# The corner behind a fast immersion meniscus

## Problem

An immersion hood is at rest and holds liquid between a lens and a flat wafer. The wafer moves under it in a straight line at constant speed $V$. At the trailing edge of the hood the wafer leaves the liquid, so there the contact line has to recede over the wafer.

The liquid is a model fluid of the decalin type. Its contact line can recede over the wafer at a normal speed no greater than $V_c$, whatever the direction of the normal. The value of $V_c$ below is assumed, so all results belong to this model fluid.

| Quantity | Symbol | Value |
|---|---|---|
| Critical receding speed (assumed) | $V_c$ | 0.1 m/s |
| Scan speed | $V$ | 0.2 m/s |
| Width of the straight trailing edge, across the scan | $w$ | 20 mm |
| Instant at which the growing tail is inspected | $t_1$ | 0.1 s |
| Tilt of the edges of a trial hood | $\psi_1$ | 45° |
| Misalignment between scan and hood axis | $\delta$ | 5° |

Find:

1. the half-angle $\varphi$ of the corner that the trailing meniscus forms;
2. the length $L$ of the liquid tail, the time $t_L$ it takes to form, and the width of its blunt end at $t_1$;
3. the change in $\varphi$, $L$ and $t_L$ when the scan speed is doubled;
4. the edge tilt that lets a hood run at $V$ without a tail, and whether the trial tilt $\psi_1$ is enough;
5. the edge tilt needed when the scan is misaligned by $\delta$.

**Premises.** The contact line stays at the hood edge as long as this requires a receding speed of at most $V_c$. Where more would be required, the line leaves the hood and recedes at the full speed $V_c$. The hood holds the line at the two ends of its trailing edge. The tail stays in one piece, and its corner is treated as sharp.

## Solution

### Step 1. Which speed does the limit apply to?

Use coordinates fixed to the hood. The wafer moves along $+x$, and the straight trailing edge lies on $x=0$ between $y=-w/2$ and $y=+w/2$. Let $\mathbf n$ be the unit normal to the contact line in the wafer plane, pointing from the wet side to the dry side. Let $\psi$ be the angle between $\mathbf n$ and $+x$.

> **Pause and predict.** The contact line is at rest in the hood frame. How fast does it recede over the wafer: at $V$, or at something smaller?

The wafer has velocity $V\hat{\mathbf x}$, and the line has none. Relative to the wafer, the line therefore moves with velocity $-V\hat{\mathbf x}$. Motion of a line along itself does not change which points are wet, so the component along the normal is what counts. The receding speed, taken as positive towards the wet side, is

$$u = V\,\hat{\mathbf x}\cdot\mathbf n = V\cos\psi .$$

For a line that also moves in the hood frame, describe it by $F(x,y,t)=0$, with $F>0$ on the dry side. Its normal velocity in the hood frame is $-F_t/|\nabla F|$, where subscripts denote partial derivatives. Subtracting this from the normal velocity of the wafer, $VF_x/|\nabla F|$, gives

$$u=\frac{F_t+V F_x}{|\nabla F|}.$$

This form will be needed for the growth of the tail.

### Step 2. Can the straight edge hold the line?

> **Pause and predict.** The straight trailing edge has its normal along the scan. Insert $\psi=0$ and compare with $V_c$ before reading on.

With $\psi=0$ the line would have to recede at $u=V$ = 0.2 m/s. The fluid allows 0.1 m/s. The line cannot stay at the straight edge, and the wafer carries liquid out of the hood.

A steady shape is still possible if the line turns. Turning its normal away from the scan lowers $V\cos\psi$ while $V$ stays the same. The two ends of the line are held at $(0,\pm w/2)$, so consider two straight pieces that start there and meet on the centreline $y=0$, downstream of the hood.

### Step 3. The corner angle

Let $\varphi$ be the angle between each piece and the $x$ axis. This is the half-angle of the corner. The upper piece runs from $(0,w/2)$ along the direction $(\cos\varphi,-\sin\varphi)$.

> **Pause and predict.** Write down the unit normal of this piece that points to the dry side. Will the receding speed contain $\sin\varphi$ or $\cos\varphi$?

The normal is $\mathbf n=(\sin\varphi,\cos\varphi)$. It is perpendicular to the piece and points up and downstream, away from the liquid. Its $x$ component gives

$$u=V\sin\varphi,\qquad \psi=\frac{\pi}{2}-\varphi .$$

The speed limit $u\le V_c$ by itself gives an upper bound, $\sin\varphi\le V_c/V$. The premise that a line outside the hood recedes at full speed turns the bound into an equality:

$$\boxed{\sin\varphi=\frac{V_c}{V}}\qquad (V>V_c).$$

Now insert the data:

$\sin\varphi$ = (0.1 m/s)/(0.2 m/s) = 0.500, so $\varphi$ = 30°.

The full opening angle of the corner is $2\varphi$ = 60°, and the normals of its sides are tilted from the scan by $\psi$ = 60°.

> **Pause and check.** The sine has the same value at $\pi-\varphi$. Why is that angle not a second answer?

A piece that starts at $(0,w/2)$ with the angle $\pi-\varphi$ runs towards negative $x$, which is under the hood. The tail lies at positive $x$, so $\varphi$ is the acute angle.

### Step 4. The length of the tail

The two sides start a distance $w$ apart and close in on the centreline with slope $\tan\varphi$. They meet at

$$L=\frac{w}{2\tan\varphi}=\frac{w}{2}\,\frac{\sqrt{V^2-V_c^2}}{V_c}.$$

The second form follows from $\tan\varphi=V_c/\sqrt{V^2-V_c^2}$, which is the tangent of the acute angle whose sine is $V_c/V$.

With $w/2$ = 10 mm and $\tan\varphi$ = 0.577, the length is

$L$ = (10 mm)/0.577 = 17.3 mm.

**A check that does not use the corner angle.** Follow the drying of the wafer instead of the shape of the line. A wafer spot that passed the hood's end point $(0,w/2)$ a time $\tau$ ago is now at $(V\tau,w/2)$. Since the line recedes at $V_c$ in every direction, dryness has spread from that spot over a disc of radius $V_c\tau$. In the hood frame each part of this spreading front moves downstream at a speed of at least $V-V_c>0$, so the hood does not block it.

> **Pause and predict.** Each value of $\tau$ gives one disc. Which feature of the whole family of discs marks the tip of the tail?

The tip is the point of the centreline nearest to the hood that any disc reaches. A disc that reaches $y=0$ does so first at

$$x(\tau)=V\tau-\sqrt{V_c^2\tau^2-\frac{w^2}{4}} .$$

The square root is concave in $\tau$, so $x(\tau)$ is convex and its stationary point is its minimum. Setting the derivative to zero gives

$$V=\frac{V_c^2\tau}{\sqrt{V_c^2\tau^2-w^2/4}}
\quad\Longrightarrow\quad
\tau=\frac{wV}{2V_c\sqrt{V^2-V_c^2}} .$$

At this $\tau$ the square root equals $V_c^2\tau/V$. Therefore

$$x_{\min}=\tau\,\frac{V^2-V_c^2}{V}=\frac{w}{2}\,\frac{\sqrt{V^2-V_c^2}}{V_c}=L .$$

For the data, $\tau$ = 0.115 s and $x_{\min}$ = 17.3 mm. The length agrees with the one found from the corner. By the mirror symmetry about $y=0$, the discs from the other end point reach the same tip.

### Step 5. How the corner forms

Suppose that at $t=0$ the line lies along the straight hood edge and the wafer is already moving at $V$.

> **Pause and predict.** The middle of the line still has its normal along the scan. Does it move away from the hood at $V$, at $V_c$, or at their difference?

The wafer carries the line downstream at $V$, while the line recedes over the wafer at $V_c$. The flat middle part thus lies at

$$x_f=(V-V_c)\,t .$$

The general formula of Step 1 confirms this. With $F=x-(V-V_c)t$ one has $F_t=-(V-V_c)$, $F_x=1$ and $|\nabla F|=1$, so $u=V_c$.

At the same time the slanted sides extend from the held end points. A wafer point dries when the first of the fronts reaches it, so the flat part is cut off where it meets the sides. The tail is a trapezoid whose blunt end has the width

$$b(t)=w-2(V-V_c)\,t\tan\varphi .$$

At $t_1$ = 0.1 s the flat part has moved out by

$x_f$ = (0.2 m/s − 0.1 m/s) × 0.1 s = 10 mm,

and the blunt end is still

$b=w-2x_f\tan\varphi$ = 8.45 mm wide.

The corner becomes sharp when $b=0$, which means $x_f=L$:

$$t_L=\frac{L}{V-V_c}=\frac{w}{2V_c}\sqrt{\frac{V+V_c}{V-V_c}} .$$

The second form uses $V^2-V_c^2=(V-V_c)(V+V_c)$. Numerically,

$t_L$ = (17.3 mm)/(100 mm/s) = 0.173 s.

During this time the wafer travels $Vt_L$ = 34.6 mm.

### Step 6. Double the scan speed

> **Pause and predict.** At twice the scan speed, is the half-angle halved? The tail becomes longer. Does it also take longer to form?

Put the doubled speed 0.400 m/s in place of $V$ and keep $V_c$ and $w$:

| Quantity | At $V$ | At the doubled speed |
|---|---|---|
| Half-angle $\varphi$ | 30° | 14.5° |
| Tail length $L$ | 17.3 mm | 38.7 mm |
| Formation time $t_L$ | 0.173 s | 0.129 s |

The sine is halved, and the angle falls to slightly less than half. The tail grows to more than twice its length, yet it forms in less time. The reason is in the formula for $t_L$, where

$$\frac{V+V_c}{V-V_c}=1+\frac{2V_c}{V-V_c}$$

decreases as $V$ increases. The tail is longer, but the outward speed $V-V_c$ of its blunt end has grown by a larger factor.

The length of the tail is plotted against the time since the line lay along the straight hood edge, for the scan speeds 0.2 m/s and 0.400 m/s, with $V_c$ = 0.1 m/s and $w$ = 20 mm held fixed. Each curve rises with the slope $V-V_c$ until the corner is sharp at $t_L$, and then stays at $L$. At the doubled speed the rise is so much steeper that the curve reaches its higher plateau first.

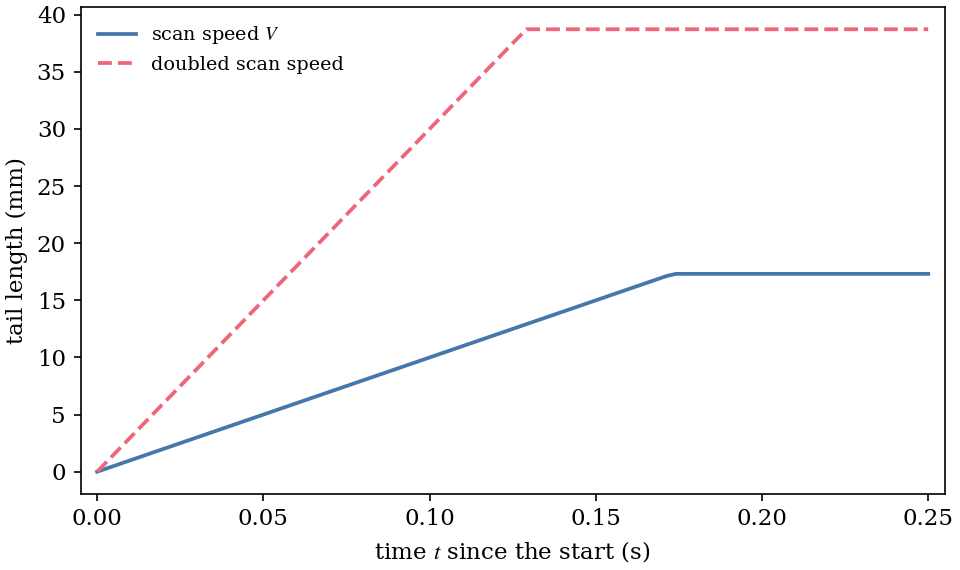

### Step 7. A hood that keeps its line

The corner suggests a remedy: give the hood slanted trailing edges, so that the line does not have to leave the hood in order to turn.

> **Pause and predict.** An edge has its normal tilted by $\psi$ from the scan. Which scan speed makes its line recede at $V_c$?

From Step 1, the line stays at the edge when $V\cos\psi\le V_c$. The highest permitted scan speed is

$$\boxed{V_{\max}=\frac{V_c}{\cos\psi}}\qquad \left(0\le\psi<\frac{\pi}{2}\right).$$

For the trial hood with $\psi_1$ = 45°,

$V_{\max}$ = (0.1 m/s)/0.707 = 0.141 m/s.

This is below the required 0.2 m/s, so the trial tilt is not enough. The smallest sufficient tilt satisfies $\cos\psi=V_c/V$ = 0.500, which gives $\psi$ = 60°.

This is the tilt found for the sides of the free corner in Step 3. The two boxed formulas are one condition, because $\cos\psi=\sin\varphi$ when $\psi=\pi/2-\varphi$.

A pointed hood of base width $w$ with two such edges extends downstream by

$$D=\frac{w}{2}\tan\psi .$$

For the smallest sufficient tilt, $D$ = 10 mm × 1.73 = 17.3 mm. This equals $L$, so the hood covers the same triangle that the free tail would have occupied.

### Step 8. Allow for misalignment

Let the pointed hood have edge normals at $+\psi_0$ and $-\psi_0$ from its own axis. The scan direction is now turned from that axis by $\delta$, towards the first normal.

> **Pause and predict.** One edge gains tilt and the other loses it. Which one sets the speed limit?

The tilts from the scan are now $\psi_0-\delta$ and $\psi_0+\delta$. The cosine decreases between 0 and $\pi/2$, so the edge with the smaller tilt has the larger receding speed. It sets the limit:

$$V_{\max}=\frac{V_c}{\cos(\psi_0-\delta)} .$$

If the hood was built with the smallest tilt from Step 7, $\psi_0$ = 60°, then a misalignment of 5° lowers its permitted speed to

$V_{\max}$ = (0.1 m/s)/0.574 = 0.174 m/s.

The hood then fails at 0.2 m/s. To restore the required speed, the less tilted edge must again have the tilt $\arccos(V_c/V)$ from the scan:

$$\psi_0=\arccos\frac{V_c}{V}+\delta .$$

This gives $\psi_0$ = 60° + 5° = 65°. The hood must then extend downstream by $(w/2)\tan\psi_0$ = 21.4 mm in place of 17.3 mm. The other edge is tilted by 70° from the scan and recedes at 0.0684 m/s, which is within the limit.

## Answers

1. The corner has the half-angle $\varphi$ = 30° and the full opening angle 60°.
2. The tail is 17.3 mm long and forms in 0.173 s. At 0.1 s its blunt end is 8.45 mm wide.
3. At twice the scan speed the half-angle is 14.5°, the length is 38.7 mm and the formation time is 0.129 s.
4. The edge normals must be tilted by at least 60° from the scan. A tilt of 45° permits 0.141 m/s and is not enough.
5. With a misalignment of 5°, the edge normals must be tilted by at least 65° from the hood axis.